# Why does thickness roughness raise the tunnel current of a ZrO₂ capacitor film, and by how much?

**Question**

My capacitor has a ZrO₂ film with a mean thickness of 4 nm. Its local thickness is not uniform: it scatters about the mean with a standard deviation of 0.4 nm, and it changes slowly along the film. Thin spots leak more and thick spots leak less, so I first expected the two to cancel. I have since been told that the mean direct tunnelling current exceeds the current at the mean thickness by a factor $\exp(2\kappa^2\sigma^2)$, as if the film were thinner by $\kappa\sigma^2$. Where do these two expressions come from, which $\kappa$ is meant, and what do they give for a film like mine?

---

**Answer**

The cancellation fails because the current is an exponential, hence convex, function of thickness. A thin spot gains more current than an equally probable thick spot loses. For a Gaussian thickness distribution the average can be done in closed form, and it gives both expressions.

## Premises and conventions

Let $t$ be the local oxide thickness, $\bar t$ its mean and $\sigma$ its standard deviation. The elementary charge is $q>0$. The decay rate $\kappa$ refers to the **amplitude** of the wave function, so the tunnelling probability decays as $e^{-2\kappa t}$.

1. **Slow variation.** Each small column of the film carries the current density $J(t)$ of a uniform film with the column's thickness. Current flows straight through the film, and the columns conduct in parallel.
2. **Common voltage.** Both electrodes are equipotentials, so the potential drop $V$ across the oxide is the same in every column.
3. **Charge-free oxide.** The potential varies linearly across each column.
4. **Direct tunnelling in one energy channel.** Electrons arrive at one energy, with no lateral momentum, at a depth $\phi$ below the oxide conduction-band edge at the emitting face. They have effective mass $m$ in the oxide, and $0<qV<\phi$, so they are under the barrier over the full thickness.
5. **WKB transmission.** The transmission is $C\exp\left(-2\int_0^t\kappa(x)\,dx\right)$. The factor $C$ may depend on the electrodes, the electron energy and the barrier heights at the two faces, but has no other dependence on $t$.
6. **Gaussian thickness.** The fraction of the area with thickness between $t$ and $t+dt$ is $p(t)\,dt$, with
$$p(t)=\frac{1}{\sqrt{2\pi}\,\sigma}\exp\left[-\frac{(t-\bar t)^2}{2\sigma^2}\right].$$

The Gaussian formally includes negative thicknesses. I first integrate over all $t$, and then calculate what changes when $t>0$ is enforced.

## Step 1: the decay rate is the same in every column

At fixed voltage a thin column has a higher field than a thick one, so it has to be shown that $\kappa$ can be constant. At depth $x$ the barrier seen by the electron is $\phi-qVx/t$, and the local decay rate is

$$\kappa(x)=\frac{1}{\hbar}\sqrt{2m\left(\phi-\frac{qVx}{t}\right)}.$$

Substitute $x=ts$, so that $dx=t\,ds$:

$$\int_0^t\kappa(x)\,dx=t\int_0^1\frac{\sqrt{2m(\phi-qVs)}}{\hbar}\,ds\equiv\kappa t .$$

The remaining integral contains $V$ but not $t$. Its antiderivative is a power $3/2$ of the bracket, which gives

$$\boxed{\kappa=\frac{2\sqrt{2m}}{3\hbar qV}\left[\phi^{3/2}-(\phi-qV)^{3/2}\right]}$$

The exponent is therefore proportional to thickness at fixed voltage, although the field differs from column to column. The barrier heights at the two faces, $\phi$ and $\phi-qV$, are also the same in every column, so $C$ is constant. The incident electron flux is set by the electrodes and the voltage. Collecting these constants in $J_0$ gives

$$J(t)=J_0e^{-2\kappa t}.$$

## Step 2: from the device current to a thickness average

The total current through area $A$ is the sum over parallel columns, $I=\int_A J(t(x,y))\,dx\,dy$. Sorting the columns by thickness instead of position gives

$$\langle J\rangle=\frac{I}{A}=\int_{-\infty}^{\infty}J(t)\,p(t)\,dt
=\frac{J_0}{\sqrt{2\pi}\,\sigma}\int_{-\infty}^{\infty}\exp\left[-2\kappa t-\frac{(t-\bar t)^2}{2\sigma^2}\right]dt .$$

The positions of the thin spots have dropped out; under premise 1 the distribution of thickness determines the mean.

## Step 3: complete the square

Write $u=t-\bar t$. The negative of the exponent is

$$2\kappa t+\frac{u^2}{2\sigma^2}
=2\kappa\bar t+\frac{u^2+4\kappa\sigma^2u}{2\sigma^2}.$$

Adding and subtracting $(2\kappa\sigma^2)^2$ in the numerator gives

$$2\kappa t+\frac{u^2}{2\sigma^2}
=2\kappa\bar t-2\kappa^2\sigma^2+\frac{(u+2\kappa\sigma^2)^2}{2\sigma^2}.$$

The first two terms do not depend on $u$ and leave the integral. The last term is a shifted Gaussian, whose integral over all $u$ is $\sqrt{2\pi}\,\sigma$. This cancels the normalisation, so

$$\langle J\rangle=J_0\,e^{-2\kappa\bar t}\,e^{2\kappa^2\sigma^2}.$$

Since $J(\bar t)=J_0e^{-2\kappa\bar t}$,

$$\boxed{\frac{\langle J\rangle}{J(\bar t)}=e^{2\kappa^2\sigma^2}}$$

The small-roughness expansion confirms the factor 2. To second order in $u$,

$$\frac{\langle J\rangle}{J(\bar t)}\approx1-2\kappa\langle u\rangle+\frac{(2\kappa)^2}{2}\langle u^2\rangle=1+2\kappa^2\sigma^2 .$$

The linear term is the cancellation you expected. The quadratic term survives it.

## Step 4: the equivalent thinning

Let a uniform film of thickness $\bar t-\delta$ carry the same mean current density at the same voltage. Then

$$J_0e^{-2\kappa(\bar t-\delta)}=J_0e^{-2\kappa\bar t+2\kappa^2\sigma^2}
\quad\Longrightarrow\quad 2\kappa\delta=2\kappa^2\sigma^2,$$

and hence

$$\boxed{\delta=\kappa\sigma^2}$$

If a decay rate $\alpha=2\kappa$ is defined for the probability instead of the amplitude, the same results read $\exp(\alpha^2\sigma^2/2)$ and $\delta=\alpha\sigma^2/2$. Inserting $\alpha$ in place of $\kappa$ without this change would make the logarithm of the enhancement four times too large.

The thinning depends on voltage through $\kappa$. The integrand in Step 1 falls as $V$ rises, so $\kappa$, the enhancement and $\delta$ all fall with rising voltage within the range $0<qV<\phi$.

## Which parts of the film carry the current?

The share of the current carried by columns of thickness $t$ has the density

$$g(t)=\frac{J(t)p(t)}{\langle J\rangle}
=\frac{1}{\sqrt{2\pi}\,\sigma}\exp\left[-\frac{(t-\bar t+2\kappa\sigma^2)^2}{2\sigma^2}\right].$$

This follows from the completed square. The current is distributed over thickness as a Gaussian of the same width, centred at

$$t_*=\bar t-2\kappa\sigma^2 .$$

The centre is shifted by twice the equivalent thinning. The two lengths differ because thin columns conduct better but are less common:

- Relative to the mean thickness, the current density at $t_*$ is larger by $e^{4\kappa^2\sigma^2}$.
- The area density at $t_*$ is smaller by $e^{-2\kappa^2\sigma^2}$.
- Their product is the enhancement $e^{2\kappa^2\sigma^2}$.

Because $g$ is symmetric about $t_*$, columns thinner than $t_*$ carry half of the current. They occupy the area fraction

$$f=\int_{-\infty}^{t_*}p(t)\,dt=\frac12\,\mathrm{erfc}\left(\sqrt2\,\kappa\sigma\right).$$

## Enforcing positive thickness

Now keep the part of the Gaussian with $t>0$ and renormalise it. The symbols $\bar t$ and $\sigma$ then denote the parameters of the Gaussian before truncation. The same completed square applies, with both integrals starting at zero:

$$\frac{\langle J\rangle_{t>0}}{J(\bar t)}=e^{2\kappa^2\sigma^2}\,\frac{1-a}{1-b},$$

$$a=\frac12\,\mathrm{erfc}\left(\frac{\bar t-2\kappa\sigma^2}{\sqrt2\,\sigma}\right),\qquad
b=\frac12\,\mathrm{erfc}\left(\frac{\bar t}{\sqrt2\,\sigma}\right).$$

Here $a$ is the part of $g$ at negative thickness, and $b$ is the corresponding part of $p$. Since $g$ is centred at the smaller thickness, $a>b$ and truncation lowers the result. Since $1-b<1$, the ratio $(1-a)/(1-b)$ exceeds $1-a$. The relative reduction is therefore less than $a$.

## How much area does the average need?

Model a finite capacitor as $N$ patches of equal area, with thicknesses drawn independently from $p$. Replacing $\kappa$ by $2\kappa$ in the Gaussian average gives the second moment

$$\langle J^2\rangle=J_0^2e^{-4\kappa\bar t+8\kappa^2\sigma^2}=\langle J\rangle^2e^{4\kappa^2\sigma^2}.$$

The variance of a mean over $N$ independent patches is the single-patch variance divided by $N$. The relative standard deviation $r$ of the device current therefore obeys

$$r^2=\frac{e^{4\kappa^2\sigma^2}-1}{N},\qquad N=\frac{e^{4\kappa^2\sigma^2}-1}{r^2}.$$

## Which roughness goes into σ?

The relevant roughness is that of the *thickness*. If the upper and lower faces have height deviations $h_2$ and $h_1$ from their mean planes, then $t-\bar t=h_2-h_1$ and

$$\sigma^2=\langle h_2^2\rangle+\langle h_1^2\rangle-2\langle h_1h_2\rangle .$$

For two uncorrelated faces the variances add. If the upper face copies the lower one, $h_2=h_1$, then $\sigma=0$ and the enhancement is 1. A height scan of one face alone therefore does not determine $\sigma$.

## Numerical illustration

Take your mean thickness $\bar t=$ 4 nm and read the roughness as the thickness standard deviation, $\sigma=$ 0.4 nm. For the model barrier I assume $\phi=$ 1.5 eV, an effective mass of 0.2 free-electron masses and an oxide voltage of 0.5 V. The results below belong to this model film; the assumed parameters are not measured properties of ZrO₂.

The boxed formula of Step 1 gives $\kappa=$ 2.56 nm⁻¹. Then

$$2\kappa^2\sigma^2=2.09,\qquad \frac{\langle J\rangle}{J(\bar t)}=8.11.$$

| Quantity | Value |
|---|---|
| Equivalent thinning $\kappa\sigma^2$ | 0.409 nm |
| Equivalent uniform thickness $\bar t-\kappa\sigma^2$ | 3.59 nm |
| Centre of the current distribution $t_*$ | 3.18 nm |
| Area fraction $f$ carrying half of the current | 2.04 % |
| Upper bound $a$ on the relative truncation correction | 9.0 × 10⁻¹⁶ |
| Patches $N$ for a relative standard deviation of 1 % | 6.5 × 10⁵ |

The rough model film thus carries 8.11 times the current of a smooth film with the same mean thickness, and the same current as a smooth film that is 0.409 nm thinner.

Which thicknesses carry the current in this film, and how common are they? The plot shows the area density $p(t)$ and the current density over thickness $g(t)$ for $\bar t=$ 4 nm, $\sigma=$ 0.4 nm and the same barrier at an oxide voltage of 0.5 V. Half of the current flows to the left of $t_*$, where $p(t)$ has only its thin tail, and the two curves cross at the equivalent uniform thickness $\bar t-\kappa\sigma^2$.

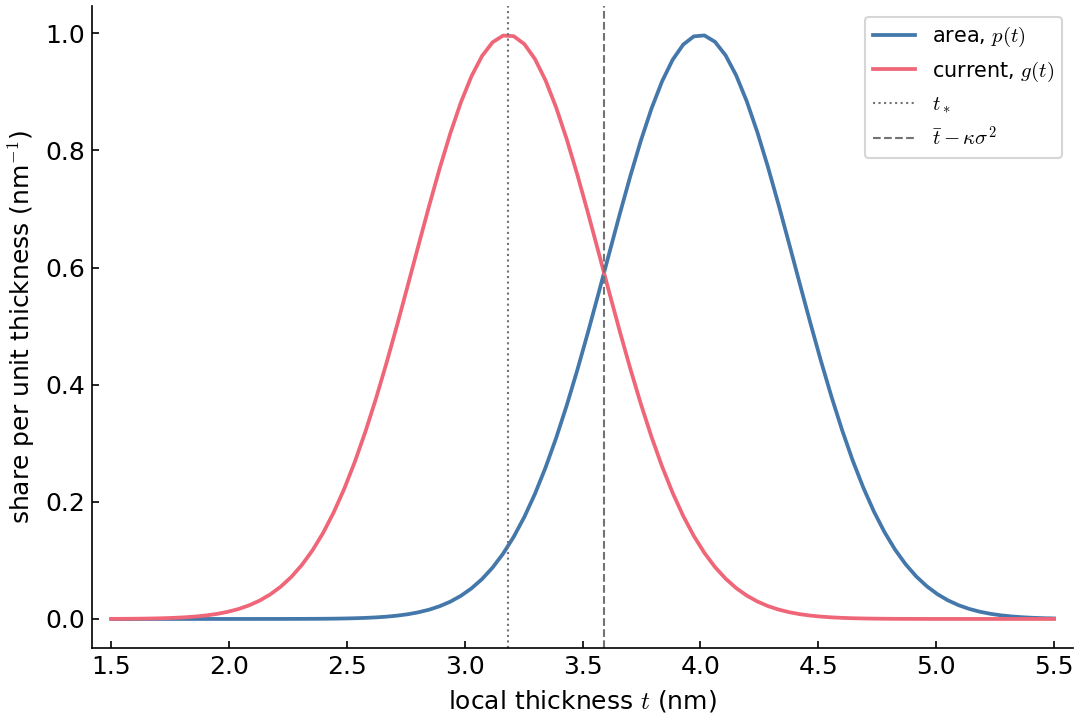

